Student: The horizontal recurrence is just x − B = (x − A) + (A − B) under an integral. Why should it care whether I integrate a Slater geminal or its commutator with the kinetic energy?

Lecturer: Because x has to get past the operator. Use atomic units and real, unnormalised Cartesian Gaussians a, b, c, d centred at A, B, C, D. Define

(ab|O|cd) = ∫∫ a(r₁)c(r₂) O b(r₁)d(r₂) d³r₁ d³r₂,

with O acting on everything to its right. Raising an index means a+1ᵢ = (x₁ᵢ − Aᵢ)a or b+1ᵢ = (x₁ᵢ − Bᵢ)b. With ABᵢ = Aᵢ − Bᵢ, your identity gives

(a,b+1ᵢ|O|cd) = (a+1ᵢ,b|O|cd) + ABᵢ(ab|O|cd) + (ab|[O,x₁ᵢ]|cd).

For a multiplicative f(r₁₂) the last term vanishes, leaving the plain rule. For O = [f,T₁] with T₁ = −½∇₁², the product rule gives O = ½(∇₁²f) + ∇₁f·∇₁, so [O,x₁ᵢ] = ∂f/∂x₁ᵢ. Integrate by parts, and use that ab depends on r₁ through r₁ − A and r₁ − B:

(a,b+1ᵢ|O|cd) = (a+1ᵢ,b|O|cd) + ABᵢ(ab|O|cd) + (∂/∂Aᵢ + ∂/∂Bᵢ)(ab|f|cd). (1)

Student: But f = exp(−γr₁₂) has a cusp. Doesn't that leave a surface term?

Lecturer: Both f and its gradient are bounded, so surface terms on a sphere of radius ε around the cusp vanish as ε². Also ∇₁²f = (γ² − 2γ/r₁₂)f is integrable. We may therefore move T₁ onto a:

(ab|O|cd) = ∫ (aT₁b − bT₁a) V d³r₁, with V(r₁) = ∫ f cd d³r₂. (2)

Student: Then show me the extra term without using (1).

Lecturer: Model N₂ by two centres, A at the origin and B at z = R, so the z component of AB is −R. Put one s Gaussian of exponent α on each, together with its p partner along z. For electron 2 take c = d, an s Gaussian of the same exponent at a point C on the axis.

Then ab = K exp(−2α|r₁ − P|²), where P is the midpoint and K = exp(−αR²/2). Let s be the z component of P − C, and e the unit vector along z. Integrating at fixed u = r₁ − r₂ gives (ab|f|cd) = KG(s), with

G(s) = (π/(4α))^(3/2) ∫ exp(−α|u − se|² − γ|u|) d³u.

Integrate over angles and complete the square:

G(s) = (π/(2α))³ exp(γ²/(4α)) [h(s) − h(−s)]/(2s),

h(s) = (s + κ) exp(γs) erfc(√α (s + κ)), κ = γ/(2α).

Student: That covers s functions. What about the p functions?

Lecturer: Put ζ = z₁ − R/2. Raising a multiplies it by ζ + R/2, and raising b multiplies it by ζ − R/2. Differentiating the product Gaussian with respect to P at fixed K gives

∫ ζ ab V d³r₁ = KG′/(4α),

∫ ζ² ab V d³r₁ = K(G″ + 4αG)/(16α²).

So the integral over f is K[G′/(4α) − RG/2] with b raised and K[G′/(4α) + RG/2] with a raised. Their difference is −RKG, as the plain rule requires.

For the commutator use ∇₁²a = (4α²|r₁ − A|² − 6α)a, with 10α replacing 6α for the p function, and likewise for b. Since |r₁ − B|² − |r₁ − A|² = −2Rζ, the bracket in (2) becomes

neither raised: 4α²Rζ ab,
a raised: (4α²Rζ − 2α)(ζ + R/2) ab,
b raised: (4α²Rζ + 2α)(ζ − R/2) ab.

Call the three integrals I₀₀, I₁₀ and I₀₁. The moments give

I₀₀ = KαRG′,
I₁₀ = K[RG″/4 − (1 − αR²)G′/2],
I₀₁ = K[RG″/4 + (1 − αR²)G′/2].

Hence

I₀₁ − (I₁₀ − RI₀₀) = KG′.

Shifting A and B together along z leaves K fixed and shifts s by the same amount. Thus KG′ is the last term of (1).

Student: Perhaps it is too small to matter.

Lecturer: Assume R = 2 bohr, α = 0.8 bohr⁻² and γ = 1.5 bohr⁻¹, and put C on A, so s = R/2. In atomic units the model gives

I₀₀ = -0.2347,
I₁₀ = -0.1752,
plain rule, I₁₀ − RI₀₀ = 0.2941,
extra term, KG′ = -0.1467,
direct value, I₀₁ = 0.1474.

The plain rule returns 1.99 times the direct value.

Below R ≈ 1.4 bohr the plain rule even gets the sign wrong: it stays positive while the direct value is negative. The plot follows both, with the extra term KG′, as R varies at α = 0.8 bohr⁻² and γ = 1.5 bohr⁻¹ with C kept on A. At every separation, adding the negative extra term to the plain rule gives the direct value.

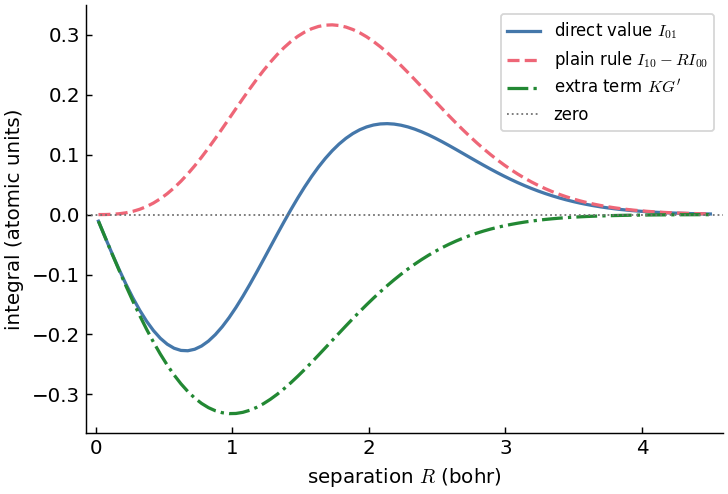

Student: Now c and d sit on A too. Shouldn't ∂/∂A move them?

Lecturer: No. The derivative came from integrating by parts on ab, so C and D stay fixed even when they coincide with A.

Student: Surely the term disappears when a and b share a centre.

Lecturer: Set R = 0 at fixed s. Then I₀₁ = G′/2 and I₁₀ = −G′/2, opposite because (2) changes sign when its two electron-1 functions are exchanged. The plain rule would make them equal. The extra term G′ supplies the difference.

Student: And does electron 2 need a correction too?

Lecturer: The operator [f,T₁] contains no derivative acting on r₂, so [O,x₂ᵢ] = 0. With CDᵢ = Cᵢ − Dᵢ, the transfer on electron 2 keeps the plain form:

(ab|O|c,d+1ᵢ) = (ab|O|c+1ᵢ,d) + CDᵢ(ab|O|cd).